Euler class, Wilson loop winding and fragile topology under C2zT

Premises and conventions. C2z is a twofold rotation about z and T is time reversal. Momenta (kx, ky) lie in the plane kz = 0 and are multiplied by the lattice periods, so both run over 2π. The Bloch Hamiltonian H(k) is smooth and periodic, and C2zT acts on its basis by a k-independent matrix followed by complex conjugation K. Two bands are called isolated if they touch no other band; they may touch each other. ∂x and ∂y are derivatives with respect to kx and ky, and a dot between real vectors is the scalar product.

PROBLEM 1. A real Hamiltonian

Show that (C2zT)² = +1 with and without spin, and that H(k) can be made real at every k of the plane.

Solution. C2z reverses kx and ky, and T reverses the whole momentum, so C2zT maps each point of kz = 0 to itself. Without spin, C2z² = 1 and T² = 1, and the two operations commute, so the square is +1. For spin 1/2, C2z = −iσz and T = iσy K. Their product is −iσx K, and its square is (−iσx)(−iσx)* = (−iσx)(iσx) = 1.

Write C2zT = U K with U unitary. From U U* = 1 it follows that U is symmetric. Put U = X + iY with X and Y real and symmetric. Then U U* = X² + Y² + i(YX − XY) = 1, so X and Y commute and share a real orthonormal eigenbasis O. Thus U = O e^(iΛ) Oᵀ with Λ real and diagonal. The matrix V = O e^(iΛ/2) satisfies V Vᵀ = U.

In the basis V, C2zT acts as K alone. Since C2zT commutes with H(k), the matrix V†H(k)V equals its own conjugate. It is real and symmetric, and its eigenvectors can be chosen real.

PROBLEM 2. The Euler class is an integer

Take two isolated bands whose real two-dimensional space is orientable: a frame carried continuously around either period of the torus returns with determinant +1. For an oriented real orthonormal frame (u1, u2) define

a_j = u1·∂j u2,  Eu = ∂x a_y − ∂y a_x,  e2 = (1/2π) ∫ Eu dkx dky.

Show that Eu does not depend on the frame and that e2 is an integer.

Solution. Rotate the frame by an angle α(k):

v1 = cos α u1 + sin α u2,  v2 = −sin α u1 + cos α u2.

Because u1·∂u1 = u2·∂u2 = 0 and u2·∂u1 = −u1·∂u2, one finds

v1·∂j v2 = a_j − ∂j α.

The curl removes ∂j α, so Eu is unchanged.

Now cut the torus along kx = 0. On the resulting cylinder, 0 ≤ kx ≤ 2π, orientability permits a smooth frame that is periodic in ky: on one circle the mismatch after a period is a rotation, which is undone gradually along the circle, and the frame is then carried along kx. At the seam the two frames span the same plane, so the frame at kx = 2π is the frame at kx = 0 rotated by some α(ky). Let M be the integer number of turns of α as ky runs through 2π. Stokes' theorem gives

e2 = (1/2π) ∮ [a_y(2π, ky) − a_y(0, ky)] dky = −(1/2π) ∮ α′(ky) dky = −M.

Exchanging u1 and u2 reverses the orientation and the sign of e2. If e2 ≠ 0, no continuous real frame covers the whole torus, since such a frame would have α = 0.

PROBLEM 3. Winding of the Wilson phases

Let W(kx) be the matrix of parallel transport in the two bands along ky from 0 to 2π. Find its eigenvalues and their winding.

Solution. Write a transported vector as c1 u1 + c2 u2. Its derivative must have no component in the two-band space, so

c1′ = −a_y c2,  c2′ = a_y c1.

This is a rotation at the rate a_y. Rotations in a plane commute, so W is a rotation by

θ(kx) = ∮ a_y dky,

and its eigenvalues are e^(iθ) and e^(−iθ). Since a_x is periodic in ky, dθ/dkx = ∮ Eu dky. Therefore

θ(2π) − θ(0) = 2π e2.

One Wilson phase winds e2 times and the other −e2 times.

PROBLEM 4. Counting Dirac nodes

Suppose the two bands touch each other at isolated points. In the frame (u1, u2) define

p = (u1·Hu1 − u2·Hu2)/2,  q = u1·Hu2,  f = p + iq.

The winding w of a node is the number of turns of arg f on a small counterclockwise circle around it. Find the sum of all w.

Solution. The two energies differ by 2|f|, so the nodes are the zeros of f. Under the frame rotation of Problem 2,

p′ = p cos 2α + q sin 2α,  q′ = −p sin 2α + q cos 2α,

hence f′ = f e^(−2iα).

Choose a seam that avoids the nodes. The sum of w over the cylinder equals the number of turns of arg f up the edge kx = 2π minus the number up the edge kx = 0. The edges differ by the factor e^(−2iα), so

Σ w = −2M = 2 e2.

A node at which f is linear and invertible in k has w = ±1. Two isolated bands with Euler class e2 therefore have at least 2|e2| such nodes if all their nodes are of this kind.

PROBLEM 5. What survives an added band

Add a trivial band, meaning one with a real unit vector u3(k) that is continuous and periodic on the whole torus. Let the three bands together remain isolated from all others, while gaps among the three may close. Which part of e2 survives?

Solution. The frame (u1, u2, u3) on the cylinder is glued at the seam by g(ky), a rotation about the third axis that makes M = −e2 turns. It is now a closed loop in the rotation group SO(3). A new frame on the cylinder multiplies g by rotations on both edges. These two edge loops deform into each other across the cylinder, so their effects on the class of g cancel. The deformation class of g is what counts.

Two turns can be removed. Let R(m, φ) be the rotation by φ about the unit vector m, and consider

R(z, φ) R(m, φ),  0 ≤ φ ≤ 2π.

For m = z this is R(z, 2φ), a double turn. Move m continuously from z to −z. The end result is R(z, φ) R(−z, φ) = 1 for every φ. Each stage is a closed loop, so M can be changed by 2.

One turn cannot be removed. Lift the loop to spin-1/2 matrices, starting from 1. For M turns the lift is exp(−iMφσz/2), which ends at (−1)^M. The end point can be only +1 or −1, so a continuous deformation cannot change it.

The surviving invariant is the second Stiefel–Whitney class

w2 = e2 mod 2.

For even e2 the loop g contracts, and the contraction supplies a continuous real frame for all three bands. An even, nonzero e2 is thus fragile: it forbids a frame for the two bands alone but permits one after a trivial band is added.

PROBLEM 6. Euler class in a three-band model

Let the total space be three-dimensional and let n(k) be a continuous, periodic real unit vector of the third band, with u1 × u2 = n. Express e2 through n. Evaluate it for n = N/|N| with

N = (sin kx, sin ky, cos kx + cos ky − m),  m > 0, m ≠ 2.

Solution. From the definition, Eu = ∂x u1·∂y u2 − ∂y u1·∂x u2. The derivative of u1 has components along u2 and n, and that of u2 along u1 and n, so only the n components contribute. With n·∂u = −u·∂n,

Eu = (u1·∂x n)(u2·∂y n) − (u1·∂y n)(u2·∂x n) = n·(∂x n × ∂y n).

The integral of the last expression is 4π times the degree of n, the signed number of times n covers the unit sphere. Hence e2 = 2 deg n.

For the given N,

Eu = (cos kx + cos ky − m cos kx cos ky)/|N|³.

For 0 < m < 2, n points along +z at k = (0, 0) alone. There Eu = (2 − m)/(2 − m)³ > 0, so the degree is 1 and e2 = 2. For m > 2 the third component of N is negative everywhere, so n never reaches +z, the degree is 0 and e2 = 0.

The result e2 = 2 is fragile in the sense of Problem 5. The third band has the global vector n, and all three bands together span a constant space. In a constant frame their Wilson matrix is the unit matrix.

PROBLEM 7. Nodes in both gaps

Number the bands 1, 2, 3 by rising energy and take

H = E0 (D + N Nᵀ),  D = diag(0, δ, δ + η),  δ, η > 0.

Here N = (N1, N2, N3) is nonzero at every k. Find the nodes in the lower gap (bands 1 and 2) and in the upper gap (bands 2 and 3). Then find the winding of the lower nodes for the N of Problem 6.

Solution. A twofold eigenspace contains a vector orthogonal to N. That vector is an eigenvector of D, hence a basis vector e_i with N_i = 0. Adding N Nᵀ interlaces the levels: in units of E0, band 2 lies between δ and δ + η, band 1 does not exceed δ, and band 3 is not below δ + η. A lower node thus has energy δ and N2 = 0; an upper node has energy δ + η and N3 = 0. Setting the determinant of the remaining 2 × 2 block to zero gives

lower: N2 = 0 and G = N1²/δ − N3²/η − 1 = 0,
upper: N3 = 0 and F = N1²/(δ + η) + N2²/η − 1 = 0.

Call the model clean if F > 0 wherever N3 = 0. The upper gap is then open. It stays open when D is scaled down to zero, because this raises F. At D = 0 the top vector is N/|N|, so e2 = 2 deg n as in Problem 6. In a clean model the top vector u3 is never orthogonal to N: orthogonality would require u3 = e3 and N3 = 0, but F > 0 then places another level above δ + η. The choice N·u3 > 0 therefore fixes one orientation, u1 × u2 = u3, everywhere.

At a lower node on the line ky = 0, take u2 = (0, 1, 0) and u1 along s (N1/δ, 0, −N3/η), with s = sign(N1 N3). This choice gives N·(u1 × u2) > 0. To first order:

• q is proportional to (u1·N) N2. At the node u1·N has the sign of s, since N1²/δ − N3²/η = 1, and N2 = sin ky rises with ky.
• p has the sign of G, since the 2 × 2 determinant relative to the energy δ is δηG and the other level of the block lies above δ.

For a simple zero of G along kx the winding is

w = sign(∂x G) · sign(N1 N3).

PROBLEM 8. Strained ZrTe: a braid and its Euler class

Apply the result to a model of strained ZrTe. Assume that a twofold axis z survives the strain, which requires the shear strains εxz and εyz to vanish, and that three orientable bands in the plane kz = 0 follow Problem 7 with the N of Problem 6. The assumed parameters are E0 = 0.1 eV, δ = 0.3, η = 0.5 and m = m0 − κε, with m0 = 2.2, κ = 40 and ε the tensile strain. The numbers below belong to this model and are not measured properties of ZrTe. Follow the nodes from ε = 0 to ε = 3 percent.

Solution.

Step 1, lower nodes. On ky = 0 put X = cos kx and μ = m − 1. The condition G = 0 becomes quadratic in X, with the roots

X = [δμ ± √(η(η + δ)(1 − δ) − ηδμ²)]/(η + δ).

Both roots lie between −1 and 1 over the strain range. The plus sign gives an inner pair of nodes ±ka, the minus sign an outer pair ±kb. On ky = π, μ is replaced by m + 1, and the square root is then imaginary throughout the range. There are thus four lower nodes:

ε = 0: ka = 0.698, kb = 1.44
ε = 3 percent: ka = 0.848, kb = 2.29

Step 2, before the braid. At ε = 0, m exceeds 2, so N3 < 0 everywhere, the model is clean and e2 = 0. For kx > 0, G rises through zero at ka and falls through zero at kb. Hence w = −1 at ka and w = +1 at kb. Reversing kx changes the signs of both N1 and ∂x G, so the mirror nodes have the same windings. The sum is 0 = 2 e2.

These opposite nodes can annihilate. The square root vanishes at

m = 1 + √((η + δ)(1 − δ)/δ),

which corresponds to a compressive strain of 0.416 percent. There ka and kb merge, and stronger compression leaves no lower node.

Step 3, the braid. For m < 2 the curve N3 = 0 is cos kx + cos ky = m. On it X runs from μ to 1, and

F = (1 − X²)/(η + δ) + (1 − (m − X)²)/η − 1.

F is concave in X. With the assumed parameters F is first zero at X = 1 as m falls, when μ = √(1 − η). One upper node pair then appears at each of two points on the line kx = 0. The strain is 1.23 percent.

Under further strain, F has one zero between X = μ and X = 1. The signs of kx and ky turn it into four upper nodes. At ε = 1.5 percent they sit at kx = ±0.808, ky = ±0.429.

The zero reaches X = μ when μ = √(1 − η − δ), at a strain of 1.88 percent. The upper nodes then meet in pairs on ky = 0 and vanish. At the meeting points N3 = 0 and N1² = η + δ, so G = η/δ > 0. Since G is positive between ka and kb, the upper nodes meet on the segments that join the inner to the outer lower nodes. Their paths close into a loop that separates the two kinds of lower node. This is the braid.

The outer lower node kb moves steadily outward as the strain grows, while the inner one, ka, first moves inward and then outward. The curves show their kx ≥ 0 positions on ky = 0 for δ = 0.3, η = 0.5, m0 = 2.2 and κ = 40; the points give kx of the upper nodes where they appear, at ε = 1.5 percent and where they meet. Only the last of these points lies on ky = 0, and there it falls between ka and kb.

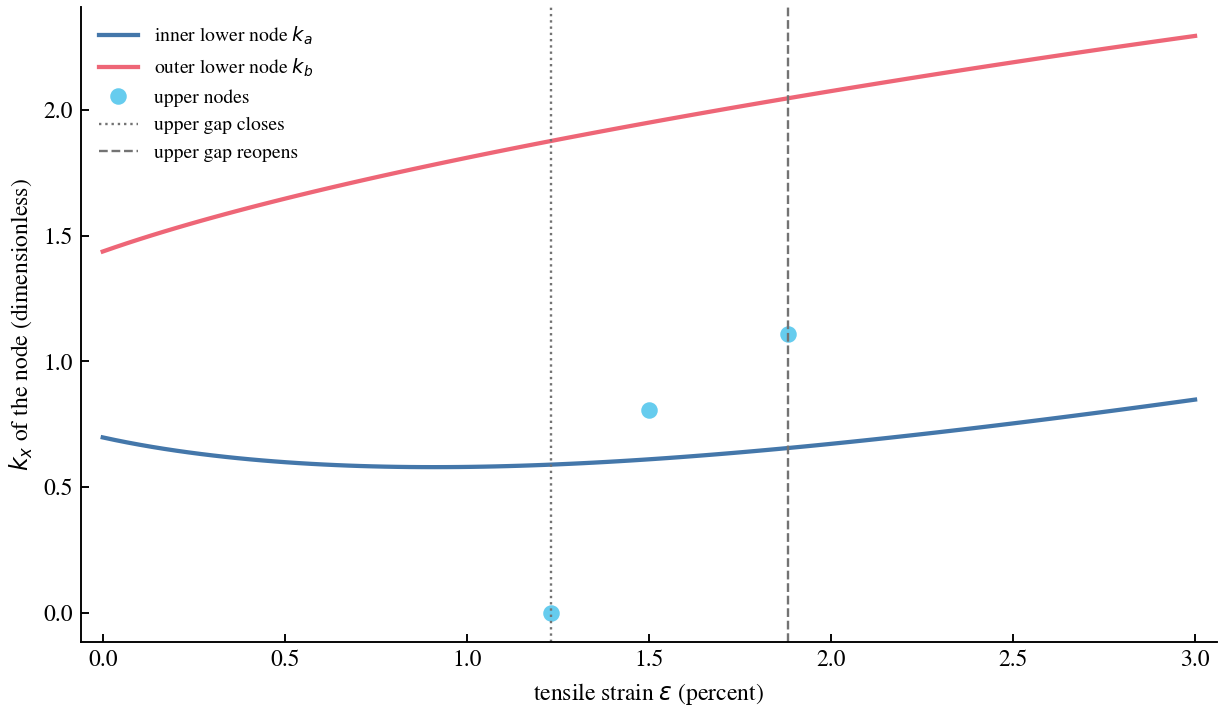

Step 4, after the braid. At ε = 3 percent, m = 1.0. F is positive at both ends of its range and concave, so it is positive on the whole curve. The model is clean again, now with degree 1 and e2 = 2. At ka, N3 is positive and G rises; at kb, N3 is negative and G falls. Both windings are +1.

Strain | w at ±ka | w at ±kb | Σ w | e2
0 | −1 | +1 | 0 | 0
3 percent | +1 | +1 | 4 | 2

The braid has reversed the winding of the inner nodes relative to the outer ones. At ka the third band lies 0.120 eV above the node.

Step 5, consequence. By Problem 3 the Wilson phases of the lower two bands do not wind at ε = 0, and wind by +2 and −2 at ε = 3 percent. While the upper gap stays open and C2zT holds, the total winding 4 cannot change, so the four lower nodes cannot all annihilate. If the third band is included in the group, w2 = 2 mod 2 = 0 remains. The protection is fragile. Reversing the strain closes the upper gap at nodes, runs the braid backwards and restores e2 = 0.